**Your tungsten film: what if the surfaces are slightly specular?**

Dear Anna,

The steep thermal slope we discussed for thin films rests on fully diffuse surfaces, $p=0$. Here $p$ is the fraction of electrons reflected specularly. Below I let $p$ be small instead, and work out what this does to your film of thickness $d=$ 30 nm near 15 K, with bulk mean free path $\lambda=$ 3000 nm.

The model has a spherical Fermi surface, one relaxation time, two identical surfaces and a $p$ independent of angle and temperature. I also hold $d$ and $\rho_0\lambda$ fixed, where $\rho_0$ is the bulk resistivity. The numbers are therefore the model's. Write $k=d/\lambda$ and

$$L=\ln\frac{1}{k}+1-\gamma ,$$

with $\gamma$ Euler's constant. For $p=0$ and $k\ll1$ the result is

$$M_0=\frac{d\rho_{\rm film}}{d\rho_0}=\frac{4}{3kL^2}.$$

Since $k\ln^2k\to0$ as $k\to0$, $M_0$ grows without bound. Matthiessen's rule, with a surface term independent of $\rho_0$, would give a slope of 1.

**Where the assumption enters**

Take electrons leaving a surface at $z=0$, with direction cosine $u$ to the normal. Their field-induced deviation from equilibrium, relative to its bulk value, is $1-Be^{-z/(\lambda u)}$. Electrons arriving at that surface have crossed the film from the other one, so by symmetry their relative deviation is $1-Be^{-k/u}$. A fraction $p$ of it survives reflection:

$$1-B=p\,(1-Be^{-k/u})\quad\Rightarrow\quad B=\frac{1-p}{1-pe^{-k/u}} .$$

This boundary condition is where $p=0$ enters: it sets $B=1$. Averaging over thickness, and over angle with the current weight $\tfrac32(1-u^2)$, gives the ratio of film to bulk conductivity:

$$S=\frac{\rho_0}{\rho_{\rm film}}=\frac32\int_0^1(1-u^2)\left[1-\frac{u}{k}B\,(1-e^{-k/u})\right]du .$$

**The first correction**

To first order in $p$, $B=1-p(1-e^{-k/u})$. Hence $S=S_0+pS_1$, with

$$S_1=\frac{3}{2k}\int_0^1u(1-u^2)(1-e^{-k/u})^2\,du .$$

Both parts follow from one function,

$$G(k)=\int_0^1u(1-u^2)e^{-k/u}\,du .$$

It has $G(0)=\tfrac14$ and $G'(0)=-\tfrac23$. Its second derivative is a difference of exponential integrals, $G''=E_1(k)-E_3(k)=-\ln k-\gamma-\tfrac12+O(k)$. Integrating twice,

$$G(k)=\frac14-\frac{2k}{3}+\frac{k^2}{2}L+O(k^3).$$

Expanding the square in $S_1$ produces $G(k)$ and $G(2k)$, and doubling $k$ lowers $L$ by $\ln2$:

$$S_0=1-\frac{3}{2k}\left[\frac14-G(k)\right]=\frac{3k}{4}L+O(k^2),$$

$$S_1=\frac{3}{2k}\left[\frac14-2G(k)+G(2k)\right]=\frac{3k}{2}(L-2\ln2)+O(k^2).$$

With $\rho_0\lambda$ and $d$ fixed, $k$ is proportional to $\rho_0$, so the slope is

$$M=\frac{d\rho_{\rm film}}{d\rho_0}=\frac{d}{dk}\left(\frac{k}{S}\right).$$

Inserting the leading terms in $k$ and using $dL/dk=-1/k$,

$$M=\frac{4}{3k}\,\frac{1+2p}{[L+2p(L-2\ln2)]^2}.$$

Keeping the first order in $p$ gives the correction:

$$\boxed{M=M_0\left[1-2p\left(1-\frac{4\ln2}{L}\right)\right]}$$

As $k\to0$ the bracket tends to $1-2p$. To this order, slight specularity rescales the slope but leaves its unbounded growth intact.

**Your film**

Here $k=$ 0.0100 and $L=$ 5.03, so $M_0=$ 5.27. The correction is $-$0.897$\,p$ relative to $M_0$. For an assumed $p=$ 0.1:

| Quantity | Small-$k$ formulas | Full integral for $S$ |
|---|---:|---:|
| Slope, $p=0$ | 5.27 | 5.23 |
| Slope, $p=$ 0.1 | 4.80 | 4.75 |
| Reduction of slope | 8.97 % | 9.11 % |

The last column expands in neither $p$ nor $k$. The slope stays above 1, so this much specularity does not restore Matthiessen's rule.

The slope $M$ from the small-$k$ formulas is plotted against the bulk mean free path $\lambda$ for $p=0$ and $p=$ 0.1, with $d=$ 30 nm and $\rho_0\lambda$ held fixed. Slight specularity lowers the curve, but the slope still rises with $\lambda$ and stays above Matthiessen's value of 1 throughout the range shown.

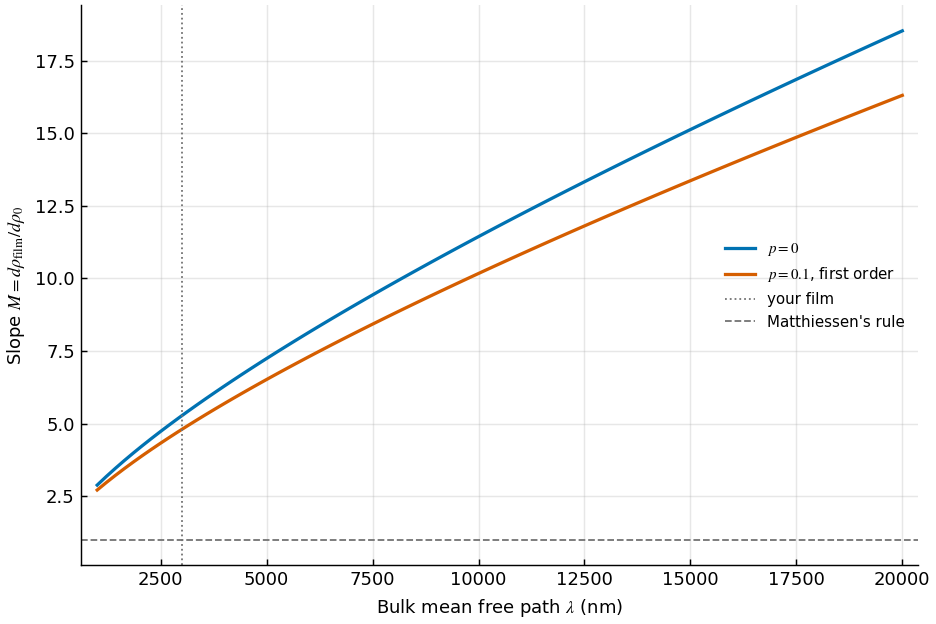

The film resistivity itself responds differently. Since $\rho_{\rm film}=\rho_0/S$, its relative change at first order is $-2p(1-2\ln2/L)$, a reduction of 14.5 % for the same $p$. In your film the slope is thus less sensitive to $p$ than the resistivity is. If you want to determine $p$ with $d$, $\lambda$ and $\rho_0$ known, a given relative error in the resistivity costs you less in $p$ than the same relative error in the slope.

Yours,

Martin